Partial-wave convergence of the α² correction: limits, scaling and numbers for H⁻

1. Premises

I work in atomic units, lengths in bohr and energies in hartree, with two electrons in the singlet S ground state around a fixed point nucleus of charge Z. Their distance is s = r₁₂, and θ is the angle between their position vectors. The real, normalised spatial function obeys HΨ = EΨ, with

H = (p₁² + p₂²)/2 − Z/r₁ − Z/r₂ + 1/s.

The relativistic correction is the first-order expectation value of the Breit–Pauli operator, with α the fine-structure constant and αZ ≪ 1. Spin–orbit and tensor spin–spin terms average to zero in a singlet, leaving

W = α²[−(p₁⁴ + p₂⁴)/8 + (πZ/2)(δ(r₁) + δ(r₂)) − πδ(s) + 2πδ(s) − (1/2)p₁·((1 + nn)/s)·p₂].

In order, these are the mass–velocity, nuclear Darwin, two-electron Darwin, spin–spin contact and orbit–orbit terms. The delta functions are three-dimensional, n is the unit vector along the separation, and ⟨p⁴⟩ means ‖p²Ψ‖².

Partial-wave configuration interaction (CI) minimises ⟨H⟩ over sums of ψₗ(r₁,r₂)Pₗ(cos θ) with l ≤ L and a complete radial basis. I write λ = l + 1/2 and x = L + 1. The error ΔX is the value of X in the CI function minus its value in Ψ. An increment is the change on adding one wave. I distinguish the CI function from the projection ΠΨ, which is Ψ with the waves l > L deleted, and call the deleted part χ = Ψ − ΠΨ.

Near a coalescence point away from the nucleus I take Ψ = A + sB, with A and B smooth in the separation vector. Exchange symmetry makes both even in that vector, and Kato's cusp condition gives B = A/2 at s = 0. I write Ψ(r,r) for the value with both electrons at the same point, a distance r from the nucleus. I assume that large-L expansions made at fixed r can be integrated term by term. They produce the moments

Mₙ = ∫ rⁿ Ψ(r,r)² d³r,   with M₀ = ⟨δ(s)⟩.

2. Dimensional analysis

Waves up to L resolve angles of order 1/x, hence separations of order d = r/x. The relative slope of the cusp is of order 1/a₀, with a₀ the Bohr radius, so χ has relative amplitude d/a₀ in a volume d³.

Its kinetic energy scales as (d/a₀)²d³/d², that is, as d³. A contact operator is linear in the missing amplitude and scales as d. The operator p⁴ gives (d/a₀)²d³/d⁴, again d. Averaging with Ψ(r,r)² and restoring the hartree Eₕ, I get

ΔE ∼ Eₕ M₃/x³,   ΔW ∼ α² Eₕ a₀² M₁/x,

where Mₙ has the dimension of length to the power n − 3. The local expansion parameter is d/a₀: each further factor of the repulsion 1/s, set against the kinetic energy 1/d², costs one power of it.

3. The cusp at any L

Let r₋ and r₊ be the smaller and larger radius. Multiplying the Legendre series of 1/s by s² = r₁² + r₂² − 2r₁r₂ cos θ and using the Legendre recurrence gives the coefficient of Pₗ in s:

r₋ˡ⁺²/[(2l + 3) r₊ˡ⁺¹] − r₋ˡ/[(2l − 1) r₊ˡ⁻¹].

At r₁ = r₂ = r the cusp term s/2 therefore has the coefficients

−2r/[(2l − 1)(2l + 3)] = −r/[2(λ² − 1)].   (1)

Their sum from l = 0 to L telescopes to rt, with

t = 2x/(4x² − 1) = 1/(2x) + 1/(8x³) + ….   (2)

The full series sums to zero at θ = 0, so the projection overshoots the coalescence value by the fraction rt. Squaring and integrating gives

⟨ΠΨ|δ(s)|ΠΨ⟩ − M₀ = 2tM₁ + t²M₂ + O(x⁻³).   (3)

The remainder comes from the terms of B quadratic in the separation. Differencing (3) gives the leading increments of ⟨δ(s)⟩ as −M₁/λ².

4. Large L: the leading terms

For the other operators I flatten the geometry at fixed r. The separation has a radial component z = r₁ − r₂ and a transverse component of length rθ. Since Pₗ(cos θ) tends to the Bessel function J₀(λθ), wave l carries the transverse wave number κ = λ/r. By the midpoint rule, the sum over l > L becomes an integral over κ > K = x/r. Curvature terms are even in z and θ, so they enter at relative order x⁻², as do the midpoint error and the quadratic terms of B.

The Fourier transform of s/2 at nonzero relative momentum k is −4π/k⁴. Integrating first over the radial component of k and then over κ > K, I find

T₄ = ∫ k⁻⁴ d³k/(2π)³ = 1/(8πK),
T₆ = ∫ k⁻⁶ d³k/(2π)³ = 1/(32πK³).

At coalescence χ = −4πT₄Ψ(r,r) = −(1/2)Ψ(r,r)/K, in agreement with (2). The squared norm of χ is of order K⁻⁵, so renormalisation does not affect the orders I keep.

Because (H − E)Ψ = 0, the expectation value of H − E in ΠΨ equals ⟨χ|H − E|χ⟩. Its leading part is the relative kinetic energy k², which gives 16π²T₆ = (π/2)/K³ per unit Ψ(r,r)². Thus

ΔE ≈ πM₃/(2x³),   with increments −(3π/2)M₃/λ⁴.   (4)

The operator p₁⁴ + p₂⁴ commutes with Π and becomes 2k⁴. Deleting χ removes a mass–velocity energy −(α²/4)16π²T₄ = −(π/2)α²/K per unit Ψ(r,r)². Together with (3), this gives three errors in units of πα²M₁/x: +1/2 from mass–velocity, −1 from the two-electron Darwin term and +2 from spin–spin contact.

The remaining contributions are of higher order. The CI function differs from ΠΨ by a relaxation η. Subtracting the projected Schrödinger equation from the CI equation gives, at leading order in the separation coordinate,

−∇²η = Π(χ/s).   (5)

So η is smaller than χ by one power of 1/K and changes the three errors at order x⁻². The nuclear Darwin term samples the l = 0 wave at the nucleus and responds to the integrated strength of the source χ/s, which is of order K⁻³.

Between relative momenta k and k′ the orbit–orbit kernel is 4πα²|k × k′|²/|k − k′|⁴. It vanishes when either momentum is zero, which removes the 1/K term linear in the cusp. With a cusp factor on each side it contributes at order K⁻². The total is

ΔW = (3π/2)α²M₁/x + O(x⁻²).   (6)

Without the two Breit terms, spin–spin contact and orbit–orbit, the coefficient 3π/2 becomes −π/2.

5. Large L: the first corrections

The next order needs η at coalescence for the contact density, and ⟨χ|1/s|χ⟩ for the energy. The energy gained by relaxation is quadratic in the source of (5) and of order K⁻⁵.

I keep z as a coordinate and transform the transverse directions. Then 1/k² becomes exp(−κ|z|)/(2κ), and 1/k⁴ becomes (1 + κ|z|)exp(−κ|z|)/(4κ³). The repulsion becomes 2π exp(−q|z|)/q at transverse momentum transfer q.

Each quantity couples two transverse wave vectors. For η one lies inside the cutoff and one outside; for the energy both lie outside. Let y ≤ 1 be the ratio of their lengths and φ the angle between them, and put w = √(1 + y² − 2y cos φ) and σ = 1 + y + w. The z integrals give inverse powers of σ. The integral over the larger wave number gives (1/2)(1 − y²)/K² in the first case and (1/4)y⁴/K⁴ in the second. I obtain η = −C₁Ψ(r,r)/K² at coalescence and a repulsion energy C₂/K⁴ per unit Ψ(r,r)², where

C₁ = (1/4π) ∫₀¹dy ∫dφ (1 − y²)(1/σ + 1/σ²)/w,
C₂ = (1/2) ∫₀¹dy ∫dφ y²[1/σ + (1 + y)/σ² + 2y/σ³]/w,

with φ running from 0 to π. Quadrature gives C₁ = 0.113615 and C₂ = 0.600000. These match (1 − 1/π)/6 and 3/5 to one part in a million, and I use those forms.

The CI coalescence value is Ψ(r,r)[1 + (1/2)/K − C₁/K² + …]. Squaring it, and adding the repulsion term to (4), I have

Δ⟨δ(s)⟩ = M₁/x + (4 − π)M₂/(12πx²) + …,   (7)
ΔE = πM₃/(2x³) + 3M₄/(5x⁴) + ….   (8)

The projection has M₂/4 as its x⁻² coefficient. Relaxation cancels the fraction 8C₁ = 0.909 of it.

6. Size and nuclear charge

If Ψ(r,r) is proportional to exp(−γr), then

Mₙ = M₀(n + 2)!/[2(2γ)ⁿ].   (9)

The leading relative error of the contact density is then 3/(2γx). The two terms of (7) are equal at x₁ = (4 − π)/(6πγ), and those of (8) at x₂ = 18/(5πγ). A compact coalescence profile thus moves both crossovers to small x.

For large Z, scaling lengths by 1/Z makes the repulsion a perturbation of strength 1/Z, and Ψ tends to (Z³/π)exp(−Z(r₁ + r₂)). Hence γ = 2Z and M₀ = Z³/(8π), and

Δ⟨δ(s)⟩ ≈ 3Z²/(32πx),
ΔW ≈ 9α²Z²/(64x),
ΔE ≈ [15/(256x³)][1 + 9/(5πZx)].

Each prefactor has a further relative correction of order 1/Z from the moments. The leading energy error is independent of Z. Since E starts at Z², this error belongs to second order in 1/Z, with increments −(45/256)λ⁻⁴.

7. A model for H⁻, and small L

At Z = 1 the parameter 1/Z is not small, so I take the moments from a model function that satisfies the electron–electron cusp condition:

Ψ = N[exp(−ar₁ − br₂) + exp(−br₁ − ar₂)](1 + s/2).

I assume the round exponents a = 1.1 bohr⁻¹ and b = 0.5 bohr⁻¹. All numbers for H⁻ below are this model's. Norm and energy follow by differentiating

∫∫ exp(−ξr₁ − ζr₂ − τs)/(r₁r₂s) d³r₁d³r₂ = 16π²/[(ξ + ζ)(ζ + τ)(τ + ξ)].

With γ = a + b, the results are M₀ = 4πN²/γ³ and N⁻² = 2[D(a,b) + D(γ/2,γ/2)], where

D(a,b) = [π²/(a³b³)][1 + m + 3/(4a²) + 3/(4b²)],
m = 3/(2a) + 3/(2b) − (3a² + 7ab + 3b²)/[2(a + b)³].

The energy is -0.5247 hartree, below the hydrogen threshold −1/2, so the model is bound. It has γ = 1.6 bohr⁻¹, and (9) gives, in atomic units,

M₀ = 0.00218, M₁ = 0.00205, M₂ = 0.00256, M₃ = 0.00400, M₄ = 0.00750.

The model has a compact and a diffuse limit. For a = b = Z large, M₀ = [Z³/(8π)][1 − 35/(16Z) + …]. For b → 0 at fixed a,

M₀ = [8b⁵/(3π)][1 − (2 + 3/a)b + …],

while γ tends to a. A diffuse outer electron therefore lowers all the moments together and leaves the relative error 3/(2γx) finite.

The exponential factor does not depend on θ, so (3) holds for the model without remainder down to L = 0. Before renormalisation, the projection overshoots M₀ by the fractions 1.77, 0.583 and 0.356 at L = 0, 1 and 2. The leading term 3/(2γx) gives 0.938, 0.469 and 0.312. The quadratic term of (3) would dominate for t > γ. Since t ≤ 2/3, that regime requires γ < 2/3, which these exponents do not reach.

The crossovers x₁ = 0.0285 and x₂ = 0.716 both lie below the smallest allowed value, x = 1. However, the next-order piece M₁/(4x³) of 2tM₁ exceeds the second term of (7) for x below 8.8. I therefore do not use that second term as an error estimate there.

8. The crossover in α

Dividing (6) by (4) gives, at leading order,

ΔW/ΔE = (x/x*)²,   x* = (1/α)√(M₃/(3M₁)) = √(5/3)/(αγ),   (10)

where the last form uses (9). The ratio tends to zero as α → 0 at fixed L and diverges as L → ∞ at fixed α. Corrections of relative order 1/x shift the crossing by an amount that stays finite as α → 0.

For large Z, x* = 88.5/Z. For the H⁻ model x* = 111. Without the Breit terms the two errors have opposite signs and cancel at √3 x* = 192.

The table evaluates (7), (8) and the leading term of (6) with the model's moments. Energies are in hartree.

L | Δ⟨δ(s)⟩/M₀ | ΔE | ΔW
3 | 0.236 | 1.16 × 10⁻⁴ | 1.28 × 10⁻⁷
10 | 0.0854 | 5.03 × 10⁻⁶ | 4.67 × 10⁻⁸
30 | 0.0303 | 2.16 × 10⁻⁷ | 1.66 × 10⁻⁸
100 | 0.00928 | 6.14 × 10⁻⁹ | 5.09 × 10⁻⁹
300 | 0.00311 | 2.31 × 10⁻¹⁰ | 1.71 × 10⁻⁹

At x* both leading errors equal ε* = πM₃/(2x*³), which is of order α³ and amounts to 4.65 × 10⁻⁹ hartree in the model. For a tolerance ε above ε*, the nonrelativistic energy sets the required x, which grows as the cube root of 1/ε. Below ε* the α² correction sets it, and x grows as 1/ε.

Compared with the energy error (8), the leading error (6) of the α² correction starts far smaller but falls only as 1/x instead of 1/x³, as the figure shows for the H⁻ model with a = 1.1 bohr⁻¹ and b = 0.5 bohr⁻¹. The two curves cross near x* = 111, at the height ε*, and beyond that point ΔW is the larger error. Without the Breit terms ΔW is negative and a third as large, so its magnitude meets ΔE only near √3 x* = 192.

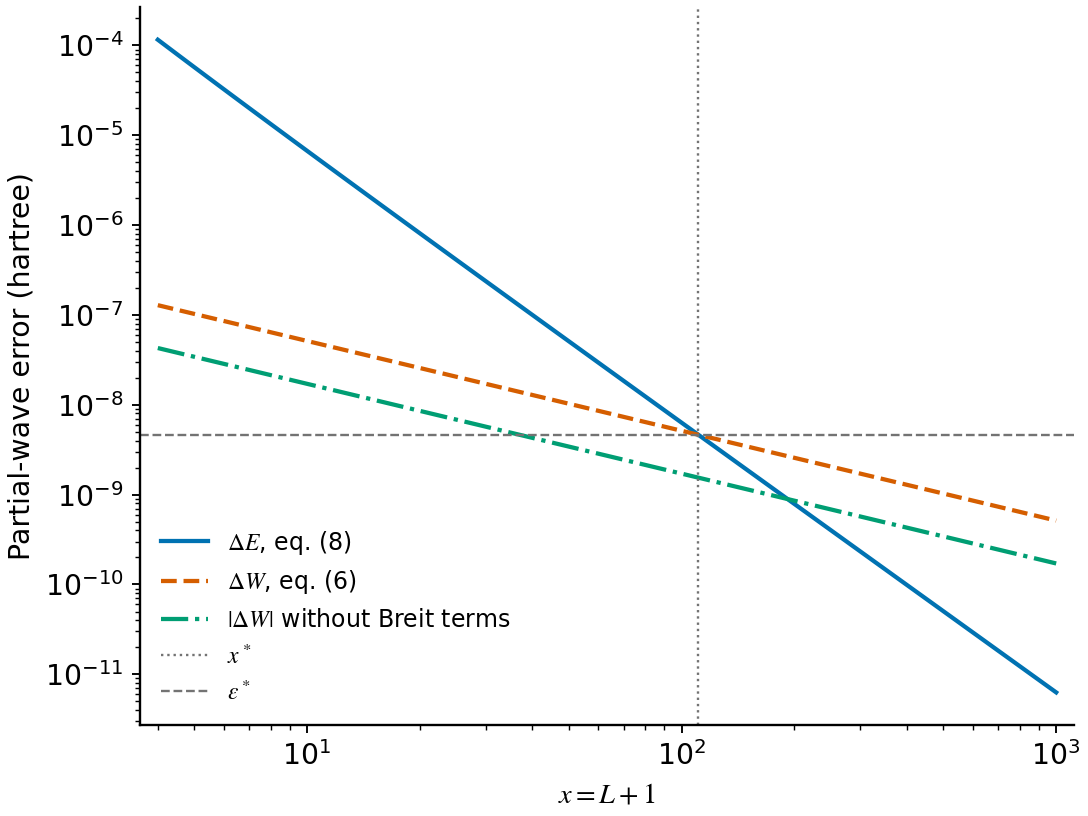

At the radius √(M₃/M₁), the cutoff belonging to x* is K = 1/(√3 α), or 1/√3 times the electron mass times the speed of light. The retained transverse momenta at that radius are thus nonrelativistic for x ≪ x*. Beyond x*, equation (6) remains a statement about the first-order expectation value defined in section 1.

9. Consequence for extrapolation

Suppose a quantity has reached its leading form X(L) = X(∞) + G/x. Its last increment is −G/[L(L + 1)], so the remaining error is L times that increment in magnitude. The combination (L + 1)X(L) − L X(L − 1) removes the G term.

The combination suited to the energy, [x³X(L) − L³X(L − 1)]/(x³ − L³), instead leaves the error G(2x − 1)/(3x² − 3x + 1), which tends to (2/3)G/x. Applied to the α² correction at large L, the inverse-cube extrapolation leaves two thirds of the error in place.